# Light-induced defects after a step to weaker light

A hydrogenated amorphous silicon film has reached its steady defect density under strong light and is moved to weaker light at the same temperature. A model with one electron level, one hole level and one kind of dangling bond gives the complete time course.

## The model

Let $n$, $p$ and $N$ be the densities of electrons, holes and dangling bonds, all uniform in the film. Light generates pairs at the rate $G$ per volume. The premises are:

- Carriers are lost by capture at dangling bonds, with coefficients $k_n$ and $k_p$, and stay in balance with $N$: $G=k_n nN=k_p pN$.
- Electron-hole encounters create dangling bonds at the rate $k_c np$. The carriers they consume are left out of the balance.
- Each dangling bond anneals at the same rate $v$, independent of light.

The balances give $n=G/(k_nN)$ and $p=G/(k_pN)$, so

$$\frac{dN}{dt}=k_c np-vN=\frac{CG^2}{N^2}-vN,\qquad C=\frac{k_c}{k_nk_p}.$$

## Closed solution

Multiplying by $3N^2$ makes the equation linear in $N^3$:

$$\frac{d(N^3)}{dt}=3CG^2-3vN^3.$$

For constant $G$ and initial density $N_0$,

$$N^3=N_s^3+(N_0^3-N_s^3)e^{-3vt},\qquad N_s=\left(\frac{CG^2}{v}\right)^{1/3}.$$

This is the model's solution for all positive $C$, $G$, $v$ and $N_0$. For $v\to0$ it becomes $N^3=N_0^3+3CG^2t$. That density rises at any light level, so the fall calculated below requires annealing.

## The step in numbers

The generation rate drops from $G_1=$ 10²² cm⁻³ s⁻¹ to $G_2=$ 10²¹ cm⁻³ s⁻¹. The assumed model parameters are $k_n=$ 5 × 10⁻⁹ cm³/s, $k_p=$ 2 × 10⁻⁹ cm³/s, $k_c=$ 10⁻¹⁵ cm³/s and $v=$ 10⁻⁵ s⁻¹. They give $C=$ 100 s/cm³.

The steady densities are $N_1=$ 1.00 × 10¹⁷ cm⁻³ before the step and $N_2=$ 2.15 × 10¹⁶ cm⁻³ long after it. Their ratio is $N_2/N_1=(G_2/G_1)^{2/3}=$ 0.215.

As a comparison, the rate equation can be integrated without the closed solution. With $x=N/N_1$ and $q=CG_2^2/(vN_1^3)$, the time needed to fall to $N$ is

$$t=\frac1v\int_{N/N_1}^{1}\frac{dx}{x-q/x^2}.$$

| Time $t$ (s) | $N$ from the closed solution (cm⁻³) | Time from the integral (s) |
|---|---|---|
| 10⁴ | 9.06 × 10¹⁶ | 10000 |
| 10⁵ | 3.90 × 10¹⁶ | 1.00 × 10⁵ |
| 3 × 10⁵ | 2.16 × 10¹⁶ | 3.00 × 10⁵ |

## How long to wait

Let $\delta$ be the accepted fractional excess over $N_2$. Setting $N=(1+\delta)N_2$ and $N_0=N_1$ gives

$$t_\delta=\frac{1}{3v}\ln\frac{(G_1/G_2)^2-1}{(1+\delta)^3-1},$$

provided that $(1+\delta)N_2<N_1$. For $\delta=$ 10%, the model film needs 1.90 × 10⁵ s.

The closed solution with $N_0=N_1$ and $N_s=N_2$ is plotted against the time after the drop from $G_1=$ 10²² cm⁻³ s⁻¹ to $G_2=$ 10²¹ cm⁻³ s⁻¹, with $C=$ 100 s/cm³ and $v=$ 10⁻⁵ s⁻¹, beside the decay by annealing alone, $N_1e^{-vt}$. The two curves nearly coincide at first; later, defect creation holds the density up, and the closed solution levels off at $N_2$. The vertical line marks $t_\delta$ for $\delta=$ 10%.

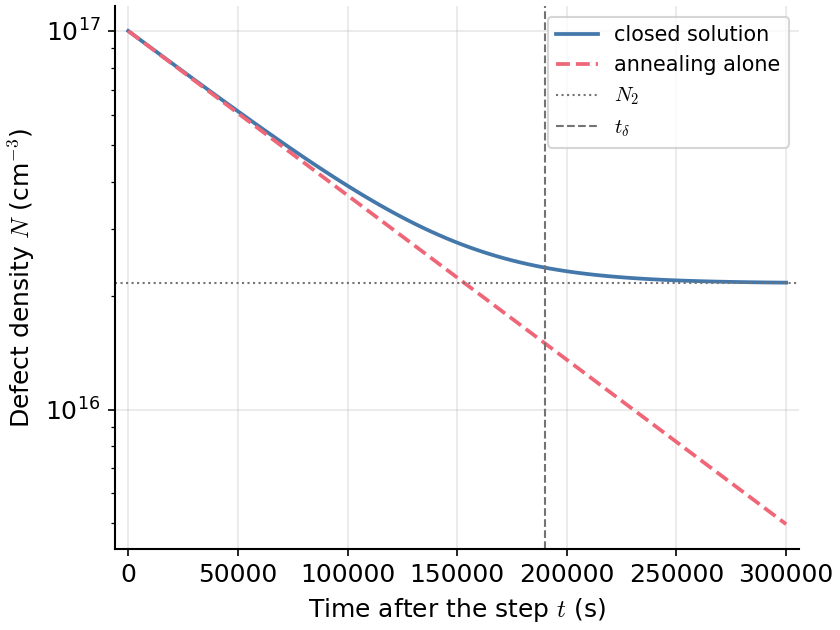

The factor 3 also appears close to the new steady state. The derivative of $CG_2^2/N^2-vN$ with respect to $N$ is $-2CG_2^2/N^3-v$, which equals $-3v$ at $N_2$. A small excess therefore decays at three times the annealing rate: as $N$ falls, annealing weakens and defect creation strengthens.